Leading failure probability of grouped vias with spares

STATEMENT

A stack carries M signals through vias. The signals are divided into G = M/m groups of m signals, with G a whole number and m ≥ 1. Each group has m + r vias, of which r ≥ 0 are spares. Every via, spare or not, fails with the same probability p, independently of all others. For p → 0 at fixed M, m and r, the probability P that the stack fails is

P ≈ A, with A = (M/m) C(m+r, r+1) p^(r+1).   (1)

Here C(a, b) = a!/[b!(a−b)!] is the binomial coefficient, set to zero for b > a. The sign ≈ means that P/A tends to 1.

The following conventions fix the meaning of failure.

• The spares are fully switchable: any m working vias of a group can carry its m signals. A group therefore fails when r + 1 or more of its m + r vias fail.
• Spares serve their own group and no other.
• The stack fails when at least one group fails.
• The switches and their control are taken as fault-free, so P counts via failures alone.

For 0 < p < 1, A is also an upper bound, and the ratio P/A is enclosed by

1 − [(r+1)/(r+2)] (m−1) p − A/2 ≤ P/A ≤ 1.   (2)

Formula (1) is thus accurate when both (m−1)p and A are small compared with 1.

APPLICATION TO A MEMORY INTERFACE

Take M = 1024 memory signals in groups of m = 32 with r = 1 spare per group. There are G = 32 groups of 33 vias, and 1056 vias in all. A group fails when two of its vias fail, and it contains C(m+1, 2) = 528 different pairs. Equation (1) becomes

P ≈ 16896 p².

For a model via with an assumed failure probability p = 10⁻⁴, this gives A = 1.6896 × 10⁻⁴. The full binomial calculation gives P = 1.6860 × 10⁻⁴. By (2), the relative excess of A over P, measured against A, is at most 0.215 %.

Without spares, the same M signals would need all M vias to work. The failure probability would be 1 − (1−p)^M = 0.0973, which is 577 times the value with spares.

The plot below shows the stack failure probability against p for M = 1024 signals, without spares and with r = 1 spare per group of m = 32 signals. At small p the curves for A and P coincide and fall as p², whereas the failure probability without spares falls only in proportion to p. Toward large p, A rises above P and finally exceeds 1, while P levels off.

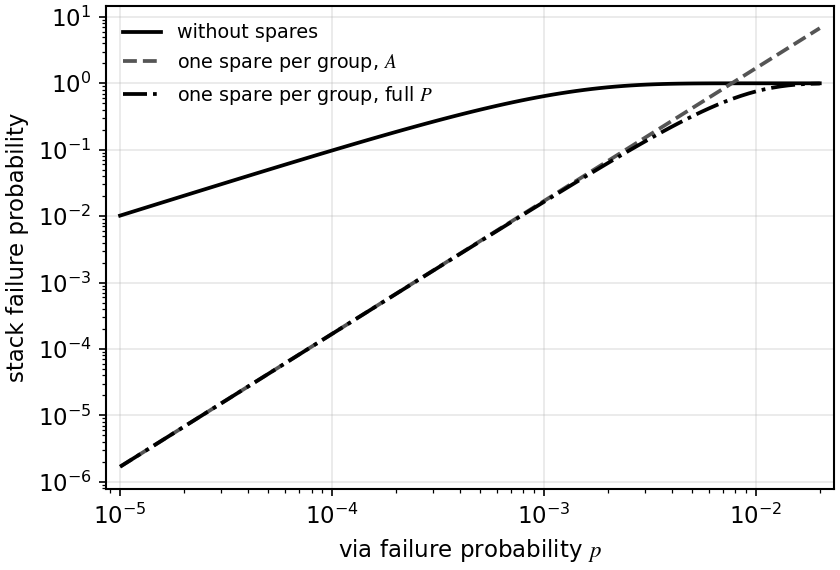

For r = 1 the binomial coefficient is (m+1)m/2, so that

A = M(m+1)p²/2.   (3)

At fixed M and p, smaller groups lower the failure probability but need more spares, since the number of spares is M/m. Groups of 16 signals instead of 32 would give A = 8.70 × 10⁻⁵ with 64 spares instead of 32.

Equation (1) can also be solved for the via failure probability that meets a chosen stack target P*:

p* = [P*/(G C(m+r, r+1))]^(1/(r+1)).   (4)

Because A is an upper bound on P, a via failure probability p* keeps the stack failure probability at or below P*. For a target P* = 10⁻⁶ and the grouping above, p* = 7.69 × 10⁻⁶.

FIRST DERIVATION: ORDERED FAILURE THRESHOLDS

This route finds the failure probability of one group as an integral and then combines the groups.

Step 1. Represent failure by thresholds. Write n = m + r and K = C(n, r+1). Give each via of a group an independent random number U, uniformly distributed between 0 and 1. Call the via failed if U ≤ p. Each via then fails independently with probability p, as required.

Let T be the (r+1)th smallest of the n numbers. At least r + 1 vias have failed exactly when T ≤ p. The group failure probability q is therefore the probability that T ≤ p.

Step 2. Find the density of T. For T to lie between t and t + dt, one via must have its number in this interval, r of the other n − 1 must lie below it, and the remaining n − 1 − r = m − 1 must lie above it. The first via can be chosen in n ways and the r lower ones in C(n−1, r) ways. The density is

f(t) = n C(n−1, r) t^r (1−t)^(m−1).

The prefactor can be rewritten as

n C(n−1, r) = n!/[r!(m−1)!] = (r+1) n!/[(r+1)!(m−1)!] = (r+1)K.

Step 3. Integrate from 0 to p. With t = pu and dt = p du,

q = (r+1) K p^(r+1) ∫₀¹ u^r (1−pu)^(m−1) du.   (5)

This holds for every p between 0 and 1. As p → 0 the integral tends to ∫₀¹ u^r du = 1/(r+1), so q/[K p^(r+1)] → 1.

Step 4. Bound the integral. Bernoulli's inequality for 0 ≤ pu ≤ 1 gives

1 − (m−1)pu ≤ (1−pu)^(m−1) ≤ 1.

Multiply by (r+1)u^r and integrate, using ∫₀¹ u^(r+1) du = 1/(r+2). The result is

K p^(r+1) {1 − [(r+1)/(r+2)](m−1)p} ≤ q ≤ K p^(r+1).   (6)

Step 5. Combine the groups. Different groups contain different vias and so fail independently. The stack works when all G groups work:

P = 1 − (1−q)^G.   (7)

Regard the right side as a function of q. It is 0 at q = 0, its slope there is G, and its second derivative is −G(G−1)(1−q)^(G−2) for G ≥ 2. This derivative lies between −G(G−1) and 0. Taylor's theorem with remainder then gives

Gq − G(G−1)q²/2 ≤ P ≤ Gq.   (8)

For G = 1 all three members are equal.

Step 6. Insert the group result. Since A = G K p^(r+1), the upper bounds in (6) and (8) give P ≤ A. They also give G(G−1)q²/2 ≤ (Gq)²/2 ≤ A²/2. With the lower bound in (6),

P ≥ A{1 − [(r+1)/(r+2)](m−1)p} − A²/2.

Division by A yields (2). Both corrections vanish as p → 0, which proves (1).

SECOND DERIVATION: COUNTING FATAL SETS

This route treats the whole stack at once. It uses neither the distribution of the number of failed vias nor the failure probability of a group.

Step 1. Define the fatal sets. Call any set of r + 1 vias from the same group a fatal set. Each group contains K = C(m+r, r+1) of them, and the stack contains GK. Let N be the number of fatal sets whose vias have all failed.

If a group has at least r + 1 failed vias, any r + 1 of these form a failed fatal set. Conversely, a failed fatal set leaves its group with at most m − 1 working vias. The stack therefore fails exactly when N ≥ 1.

Step 2. Compute the mean of N. A given fatal set has failed completely with probability p^(r+1). Expectations add even when the sets overlap, so

E[N] = G K p^(r+1) = A.   (9)

Step 3. Enclose the failure probability. Let J = 1 if N ≥ 1 and J = 0 if N = 0. For every whole number N ≥ 0,

N − N(N−1)/2 ≤ J ≤ N.

The right inequality is immediate. The left member equals N(3−N)/2, which is 0, 1 and 1 for N = 0, 1 and 2, and is not positive for N ≥ 3. Taking expectations gives

A − S ≤ P ≤ A, with S = E[N(N−1)/2].   (10)

The quantity S is the expected number of unordered pairs of different failed fatal sets.

Step 4. Count pairs inside one group. Choose a first fatal set in K ways. Let a second one share j vias with it, where j runs from 0 to r. The shared vias can be chosen in C(r+1, j) ways. The other r + 1 − j come from the m − 1 vias outside the first set. The two sets together contain 2r + 2 − j vias. A factor 1/2 removes the order of the pair.

Step 5. Count pairs in different groups. There are G(G−1)/2 pairs of groups and K² choices of sets for each. Such sets share no via, so both fail with probability p^(2r+2). Adding the two contributions,

S = (GK/2) Σ C(r+1, j) C(m−1, r+1−j) p^(2r+2−j) + [G(G−1)/2] K² p^(2r+2),   (11)

with the sum over j from 0 to r.

Step 6. Compare powers of p. In the sum the exponent is smallest at j = r, where it equals r + 2. The exponent of the last term, 2r + 2, is also at least r + 2 when r ≥ 1; for r = 0 both equal 2. Every term of S therefore contains at least one more factor p than A. Hence S/A → 0 as p → 0, and (10) gives P/A → 1. This proves (1) again.

For the memory interface with the assumed p, the lower bound A − S is 1.6842 × 10⁻⁴ and the upper bound A is 1.6896 × 10⁻⁴. The value P = 1.6860 × 10⁻⁴ from (5) and (7) lies between them.

WHAT EACH ROUTE ASSUMES

Both routes assume fully switchable spares confined to their groups, fault-free switches, equal groups and a via failure probability p that is the same for all vias. They differ in how much independence they use.

The first route assumes that all vias of a group are mutually independent, because the density of T multiplies probabilities for all m + r vias. It also assumes that the groups are mutually independent, because (7) multiplies their probabilities of working. In return it gives the full failure probability through (5) and (7), as well as the error bound (2).

The second route needs less. For its upper bound P ≤ A it is sufficient that the r + 1 vias of each fatal set fail independently; no independence between groups is needed. Its lower bound involves at most 2r + 2 vias at a time, so independence within every collection of that size is sufficient. For the single-spare interface this means any four vias.

The second route also extends directly to unequal via failure probabilities. If via i fails with probability pᵢ, a fatal set fails with the product of its pᵢ, and the mean of N is the sum of these products over all fatal sets. This sum replaces A as the upper bound on P.